Appendix. Crossover exponent, shift of the critical temperature and scaling of amplitudes

1. Conventions and premises

Consider a lattice system of dimension d with a continuous transition at the temperature T₀, and add to its Hamiltonian a perturbation of dimensionless strength g ≥ 0. The transition then lies at T_c(g), with T_c(0) = T₀. The reduced temperature t = (T − T₀)/T₀ is measured from the unperturbed transition. Its value at the perturbed transition is t_c = (T_c(g) − T₀)/T₀, and τ = t − t_c is the distance from that transition.

Let f be the singular part of the free energy per site and h the field conjugate to the order parameter, both in units of k_BT. The order parameter is M = −∂f/∂h for h → 0⁺, and the susceptibility is χ = −∂²f/∂h² at h = 0. Unprimed exponents belong to the transition at g = 0 and primed exponents to the transition at g > 0. The sign ≈ means that the ratio of the two sides tends to 1 in the limit considered. The results hold for small t and g under four premises.

P1. The transition at g = 0 is governed by a renormalisation-group fixed point with three relevant scaling fields u_t, u_g and u_h, whose exponents y_t, y_g and y_h are positive, with 2y_h > d. Under a change of the length scale by a factor b,

f(u_t, u_g, u_h) = b^(−d) f(b^(y_t) u_t, b^(y_g) u_g, b^(y_h) u_h).   (A1)

There is no marginal field. The irrelevant fields are set to zero, and f and its derivatives have finite limits when this is done.

P2. The scaling fields are analytic in t, g and h, and are normalised so that

u_t = t + a g + …,   u_g = g(1 + …),   u_h = h(1 + …),   (A2)

where a is a constant and the dots stand for terms of higher order. The fields u_t and u_g are even in h, and u_h is odd. Sections 2 to 4 identify u_t, u_g and u_h with t, g and h. Section 5 restores the other terms.

P3. At fixed t > 0 the susceptibility has a Taylor expansion in g about g = 0.

P4. For each small g > 0 the disordered phase ends at one continuous transition, governed by a second fixed point. There

χ ≈ A(g) τ^(−γ′)   as τ → 0⁺,   (A3)

with an exponent γ′ > 0 that is independent of g. This asymptotic form may be differentiated with respect to τ.

2. The scaling form and the crossover exponent

Differentiate (A1) twice with respect to h and set h = 0. Each derivative brings down a factor b^(y_h), so that

χ(t, g) = b^(2y_h − d) χ(b^(y_t) t, b^(y_g) g).   (A4)

The factor b is arbitrary. For t > 0 choose b = t^(−1/y_t), which makes the first argument on the right equal to 1. The prefactor becomes t^(−(2y_h − d)/y_t) and the second argument becomes g t^(−y_g/y_t). With X(x) = χ(1, x) this gives

χ(t, g) = t^(−γ) X(x),   x = g t^(−φ),   (A5)

γ = (2y_h − d)/y_t,   φ = y_g/y_t.   (A6)

At g = 0 the susceptibility is X(0) t^(−γ), which identifies γ as the susceptibility exponent of the unperturbed system. The ratio φ is the crossover exponent. It is positive because both fields are relevant. Hence x grows as t decreases at fixed g, and it reaches 1 at t = g^(1/φ), however small g is.

By P3 the function X has an expansion X₀ + X₁x + X₂x² + …, and therefore

χ = X₀ t^(−γ) + X₁ g t^(−γ−φ) + X₂ g² t^(−γ−2φ) + … .   (A7)

Each order in g carries one more factor t^(−φ). If X₁ is not zero, φ can thus be read from the first-order term, which is a property of the unperturbed system.

A second choice of b gives a form that covers both signs of t. For g > 0 put b = g^(−1/y_g) in (A4). Since (2y_h − d)/y_g = γ/φ and y_t/y_g = 1/φ,

χ(t, g) = g^(−γ/φ) Y(w),   w = t g^(−1/φ),   (A8)

where Y(w) = χ(w, 1). For t > 0, comparison of (A5) with (A8) shows that the variables and functions are related by

x = w^(−φ),   X(x) = w^γ Y(w).   (A9)

3. Shift of the critical temperature

Fix one small g > 0. In (A8) the prefactor is then a finite constant and w is proportional to t, so the divergence of χ required by P4 must be a divergence of Y. Call its position w_c. The function Y does not depend on g, so the same number w_c locates the transition for every g. Setting w = w_c gives

t_c = w_c g^(1/φ),   that is,   T_c(g) − T₀ = T₀ w_c g^(1/φ).   (A10)

The exponent of the shift is fixed by the unperturbed fixed point. The sign and size of w_c are not determined by (A1), and the term (A10) is absent if w_c = 0.

If w_c > 0, the transition moves into the region t > 0, where (A5) applies. By (A9) the function X then diverges at x_c = w_c^(−φ), and the shift can be written

t_c = (g/x_c)^(1/φ).   (A11)

4. Amplitudes and the width of the crossover

At the fixed g used above, w − w_c is proportional to τ. Equation (A3) therefore fixes the form of the divergence of Y:

Y(w) ≈ Y_c (w − w_c)^(−γ′)   as w → w_c⁺.   (A12)

The constant Y_c is independent of g because Y is. For any g, equations (A8) and (A10) give w − w_c = τ g^(−1/φ). Inserting this in (A12) and the result in (A8),

χ ≈ g^(−γ/φ) Y_c (τ g^(−1/φ))^(−γ′) = Y_c g^((γ′−γ)/φ) τ^(−γ′).

Comparison with (A3) yields the amplitude law

A(g) = Y_c g^((γ′−γ)/φ).   (A13)

As g → 0 the amplitude vanishes if γ′ > γ and diverges if γ′ < γ.

For w_c > 0 the same result can be expressed through X. By (A9), and to first order in w − w_c,

1 − x/x_c = 1 − (w_c/w)^φ ≈ φ (w − w_c)/w_c.

Equations (A9) and (A12) then give

X(x) ≈ X_c (1 − x/x_c)^(−γ′),   X_c = Y_c φ^(γ′) w_c^(γ−γ′).   (A14)

Solving for Y_c, inserting it in (A13) and using (A10), one finds

A = X_c φ^(−γ′) t_c^(γ′−γ).   (A15)

The amplitude is thus a power of the shift, with an exponent that does not contain φ.

The argument extends to any quantity Q that obeys

Q(t, g) = b^(θ y_t) Q(b^(y_t) t, b^(y_g) g)

and behaves as A_Q |τ|^(−θ′) at the perturbed transition. The choice b = g^(−1/y_g) makes Q equal to g^(−θ/φ) times a function of w. That function must behave as |w − w_c|^(−θ′), and the substitution w − w_c = τ g^(−1/φ) gives

A_Q ∝ g^((θ′−θ)/φ).   (A16)

For the order parameter, one derivative of (A1) with respect to h gives θ = −β, with β = (d − y_h)/y_t. If M vanishes as |τ|^(β′) below the perturbed transition, then θ′ = −β′, and its amplitude scales as g^((β−β′)/φ).

To locate the change from γ to γ′, take w_c > 0 and define the effective exponent γ_eff = −∂ ln χ/∂ ln τ at fixed g. Since ∂t/∂τ = 1 and ∂x/∂t = −φx/t, equation (A5) gives

γ_eff = (τ/t) [γ + φ x d(ln X)/dx].   (A17)

Introduce ρ = τ/t_c. Then τ/t = ρ/(1 + ρ) and x = x_c (1 + ρ)^(−φ), so γ_eff depends on t and g through the single variable ρ. For ρ → ∞ one has x → 0 and τ/t → 1, and γ_eff tends to γ. For ρ → 0, equation (A14) gives x d(ln X)/dx ≈ γ′/(1 − x/x_c) ≈ γ′/(φρ), and γ_eff tends to γ′. Any given intermediate value is reached at a fixed ρ. The width of the crossover region is therefore proportional to t_c and scales as g^(1/φ), like the shift.

5. Analytic terms in the scaling fields

With (A2) restored, the chain rule gives, at h = 0,

χ = −(∂u_h/∂h)² ∂²f/∂u_h² − (∂²u_t/∂h²) ∂f/∂u_t − (∂²u_g/∂h²) ∂f/∂u_g.

The first term is (A8) with u_t and u_g in place of t and g, multiplied by (∂u_h/∂h)², which tends to 1 as t and g tend to zero. The other two terms are proportional to first derivatives of f, which stay finite at a continuous transition, so they do not contribute to the divergence (A3). The critical line is u_t = w_c u_g^(1/φ). The higher terms in u_t are of order t_c², t_c g and g², and those in u_g are of relative order t_c and g. Hence

t_c = w_c g^(1/φ) − a g + …,   (A18)

where the remainder vanishes faster than the larger of g and g^(1/φ).

Let w_c be nonzero. The ratio of the second term to the first is proportional to g^(1 − 1/φ). For φ > 1 it tends to zero with g, and (A10) is the leading shift. For φ = 1 the two terms have the same order. For φ < 1 and a ≠ 0 the linear term leads.

In the amplitude calculation, τ is replaced by u_t − w_c u_g^(1/φ). This combination vanishes at t = t_c, and its derivative with respect to t there tends to 1 as g → 0. Equation (A13) therefore remains the leading form for every φ > 0.

6. Weakly coupled layers and chains

Take identical, translation-invariant layers of Ising spins s(l, i) = ±1, where l labels the layer and i the site within it. Each layer has ferromagnetic interactions, is symmetric under reversal of all its spins, and has q neighbouring layers. Here d is the dimension of one layer, and the rescaling acts within the layers; chains are the case d = 1. The coupling multiplies the Boltzmann weight by exp(gV), with

V = Σ_(k,n) Σ_i s(k, i) s(n, i),

where (k, n) runs over the pairs of neighbouring layers, each pair counted once. The parameter g is the coupling energy divided by k_BT, and it is treated as a variable independent of t.

Let the array of layers be bipartite. Reversing all spins in every second layer changes the sign of g and leaves the zero-field partition function unchanged. The thermal field u_t is therefore even in g, and a = 0.

In the disordered phase ⟨s⟩ = 0, and the fluctuation relation reads

χ = Σ_m Σ_j ⟨s(l, 0) s(m, j)⟩.

At g = 0 the layers are independent. With G(i − j) the correlation function within one layer, the susceptibility is then χ₀ = Σ_j G(j). Differentiating the weight and its normalisation with respect to g gives, at g = 0,

∂χ/∂g = Σ_m Σ_j [⟨s(l, 0) s(m, j) V⟩ − ⟨s(l, 0) s(m, j)⟩⟨V⟩].

Every average on the right factorises over the layers, and a factor with an odd number of spins vanishes by reversal symmetry. Each term of V has one spin in each of two different layers, so ⟨V⟩ = 0. In the first average, a bond between layers k and n contributes when the pair (k, n) coincides with the pair (l, m); any other bond leaves a layer with an odd number of spins. Thus m is one of the q neighbours of l, and the bond at site i contributes G(i) G(i − j). Summing first over j and then over i,

∂χ/∂g = q Σ_i G(i) Σ_j G(i − j) = q χ₀²   at g = 0.   (A19)

As t → 0⁺, the right side behaves as q X₀² t^(−2γ). By (A7), the left side behaves as X₁ t^(−γ−φ). Equating coefficients and exponents gives

X₁ = q X₀²,   φ = γ.   (A20)

Equation (A19) is an identity for the derivative at g = 0. The higher orders in g determine X₂ and the following coefficients in (A7), and so cannot alter the equality φ = γ. By (A6) this equality is equivalent to y_g = 2y_h − d. For γ ≥ 1 and w_c ≠ 0, equations (A18) and (A13) become

t_c ∝ g^(1/γ),   A ∝ g^(γ′/γ − 1).   (A21)

A nearest-neighbour Ising chain has T₀ = 0, so t must be defined afresh for it. Let κ be the coupling along the chain divided by k_BT. Then G(j) = (tanh κ)^|j|, and the geometric series gives

χ₀ = (1 + tanh κ)/(1 − tanh κ) = exp(2κ).

Define t = exp(−2κ), so that χ₀ = 1/t and γ = 1. Keeping every b-th spin and summing over the others replaces tanh κ by (tanh κ)^b. Since tanh κ = (1 − t)/(1 + t) = exp(−2 artanh t), this step multiplies u_t = artanh t by b. Hence y_t = 1, and (A6) and (A20) give y_h = 1 and φ = 1, with β = 0. For chains, the power laws (A21) refer to this variable t.

Chains placed side by side in a plane form the anisotropic square-lattice Ising model, whose solution tests these results. Onsager's condition for the transition is sinh(2·κ) sinh(2·g) = 1. Because sinh(2·κ) = (1 − t²)/(2t) and sinh(2·g) = 2 tanh g/(1 − tanh² g), its root is

t_c = tanh g ≈ g,

which is (A10) with φ = 1 and w_c = 1. The spontaneous magnetisation of this model is

M = [1 − (sinh(2·κ) sinh(2·g))^(−2)]^(1/8).

As g → 0 at fixed w = t/g, the product of the two hyperbolic sines tends to 1/w, and M tends to (1 − w²)^(1/8). Near w = 1 one has 1 − w² ≈ 2(1 − w), so that

M ≈ (2/g)^(1/8) (t_c − t)^(1/8).

The amplitude scales as g^(−1/8), which is (A16) with β = 0, β′ = 1/8 and φ = 1.

7. Numerical illustration: Heisenberg to Ising crossover

Take a model uniaxial antiferromagnet of classical unit vectors S(i) on a three-dimensional bipartite lattice, with the Hamiltonian

H = J Σ_(i,j) S(i)·S(j) − D Σ_i [S_z(i)² − 1/3].

The first sum runs over nearest-neighbour pairs, J > 0, and the perturbation is g = D/(k_BT₀) ≥ 0. The order parameter is the staggered magnetisation along z, and χ is the corresponding staggered susceptibility. At D = 0 the Hamiltonian is invariant under spin rotations, and the fixed point of P1 is taken to be of Heisenberg type. For D > 0 the two directions ±z are favoured, and the fixed point of P4 is taken to be of Ising type.

The anisotropy couples to the spins through a traceless symmetric tensor. The field u_t is invariant under spin rotations, and a rotational invariant linear in such a tensor is proportional to its trace. Hence a = 0, and the model identifies u_t and u_g with t and g.

The assumed parameters of the model are the exponents γ = 1.4, γ′ = 1.24 and φ = 1.25, the temperature T₀ = 60 K, and the constants x_c = 4 and X₀ = 1. The scaling function is assumed to be

X(x) = X₀ (1 − x/x_c)^(−γ′),   (A22)

which satisfies P3 and has the form (A14) with X_c = X₀. The numbers that follow belong to this model and are not data on MnF₂ or any other compound.

The shift follows from (A11) and the amplitude from (A15). For (A22) one has x d(ln X)/dx = γ′/[(1 + ρ)^φ − 1], so (A17) becomes

γ_eff = [ρ/(1 + ρ)] [γ + φγ′/((1 + ρ)^φ − 1)].   (A23)

This gives γ_eff = 1.241 at ρ = 0.1, γ_eff = 1.262 at ρ = 1, and γ_eff = 1.347 at ρ = 10. The value midway between the two exponents, (γ + γ′)/2 = 1.32, is reached at ρ* = 4.93. The corresponding temperature T* lies above the transition by T* − T_c = ρ* t_c T₀. Three strengths of the anisotropy give the following results.

g = 0.0001:   t_c = 2.08 × 10⁻⁴,   T_c − T₀ = 0.0125 K,   A = 2.94,   T* − T_c = 0.0615 K

g = 0.001:   t_c = 0.00131,   T_c − T₀ = 0.0788 K,   A = 2.19,   T* − T_c = 0.388 K

g = 0.01:   t_c = 0.00829,   T_c − T₀ = 0.497 K,   A = 1.63,   T* − T_c = 2.45 K

The shift exponent is 1/φ = 0.800, and the amplitude exponent is (γ′ − γ)/φ = −0.128. A tenfold increase of the anisotropy therefore multiplies both the shift of the Néel temperature and the width of the crossover region by 6.31, and it lowers the amplitude of the Ising divergence to 0.745 of its former value.

The effective exponent falls from the Heisenberg value γ = 1.4 to the Ising value γ′ = 1.24 as the transition is approached, and the weaker the anisotropy, the closer to the transition it does so. The curves show (A23) against τ = ρ t_c for the three values of g, with φ = 1.25 and x_c = 4 held fixed. They have the same shape on the logarithmic axis, are displaced from one another by the factor 6.31 in τ, and cross the midway value at τ = ρ* t_c.

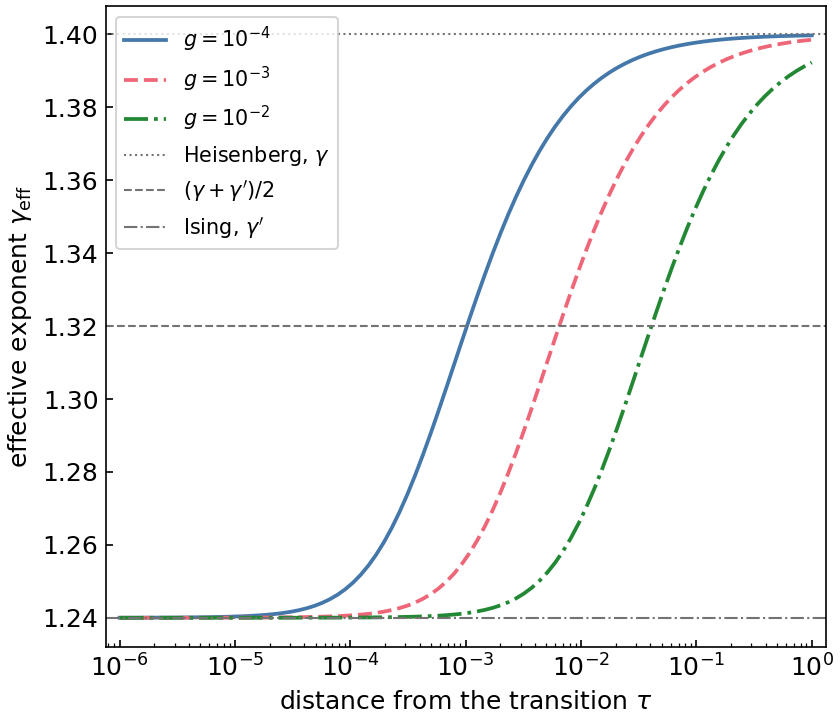

